# Three recipes for nitriding steel

In plasma nitriding, nitrogen diffuses into steel while ions sputter the surface away. The model below uses rough values for austenitic stainless steel, a constant diffusivity $D$ at each temperature and a fixed surface concentration $c_s$. The layer ends where the nitrogen concentration has fallen to $c_s/e$. Each recipe pairs a temperature with an ion current.

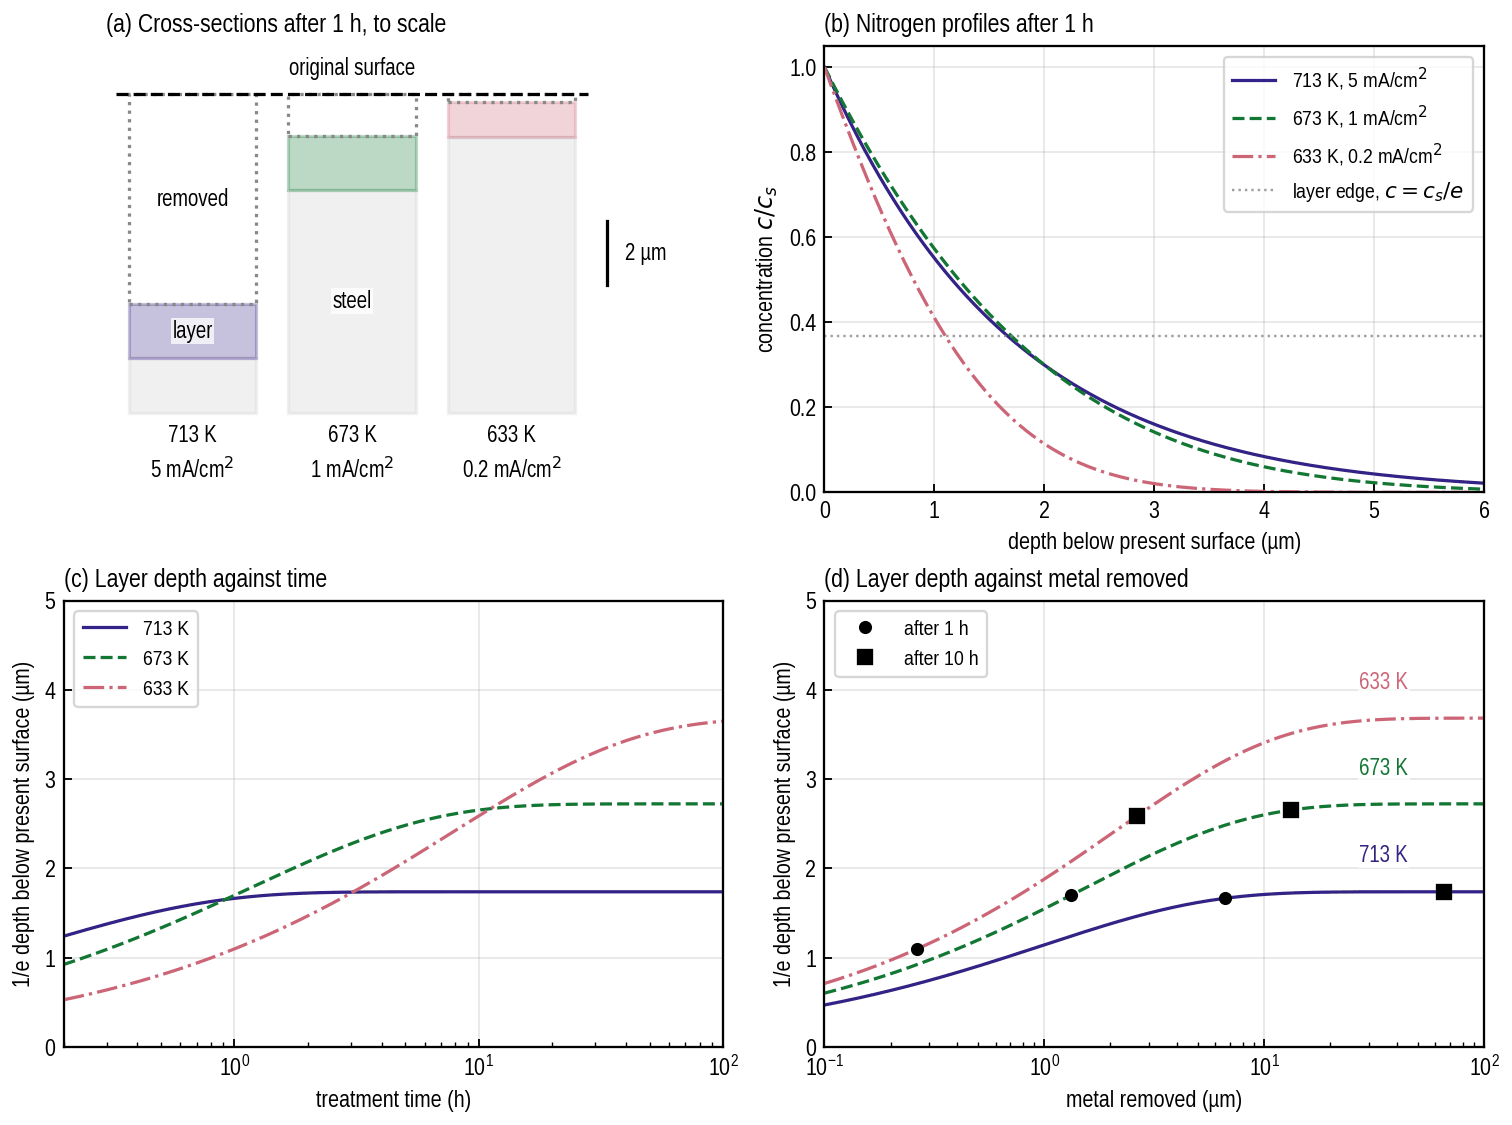

**1. You have one hour and can spare 2 µm of steel. Which recipe gives the thickest layer?**

Hold the scale bar in (a) against the dotted boxes. The 713 K recipe removes too much. Of the other two, 673 K leaves the thicker coloured band.

**2. If only time matters, when is each recipe best?**

Follow the uppermost curve in (c). It is blue until just before 1 h, then green, then salmon. The second change of colour marks the treatment time beyond which the coldest recipe wins.

**3. You have ten hours. What does choosing 633 K over 673 K cost, and what does it save?**

Compare their black squares in (d). Their heights differ by less than 0.1 µm, but the horizontal gap is a factor of five in metal removed. For almost the same layer, 633 K saves roughly 10 µm of steel.

**4. Is it the cold that makes the 633 K layer deepest in the end?**

No, it is the low current. Each plateau lies at $D/v$, where $v$ is the speed at which sputtering moves the surface inwards: there, nitrogen supply balances removal. From 713 K to 633 K, the current and hence $v$ fall 25-fold, while the plateau rises about 2.1-fold. So $D$ has fallen by $25/2.1\approx12$, which by itself would make the layer shallower.

Now keep 713 K but cut the current to $5/2.1\approx2.4$ mA/cm². $D/v$ then matches the 633 K recipe, and so does the whole curve in (d), since depth for a given metal loss depends only on $D/v$. Each point is reached about 12 times sooner. This holds only if the plasma still sustains $c_s$ and no nitrides precipitate in the hotter steel.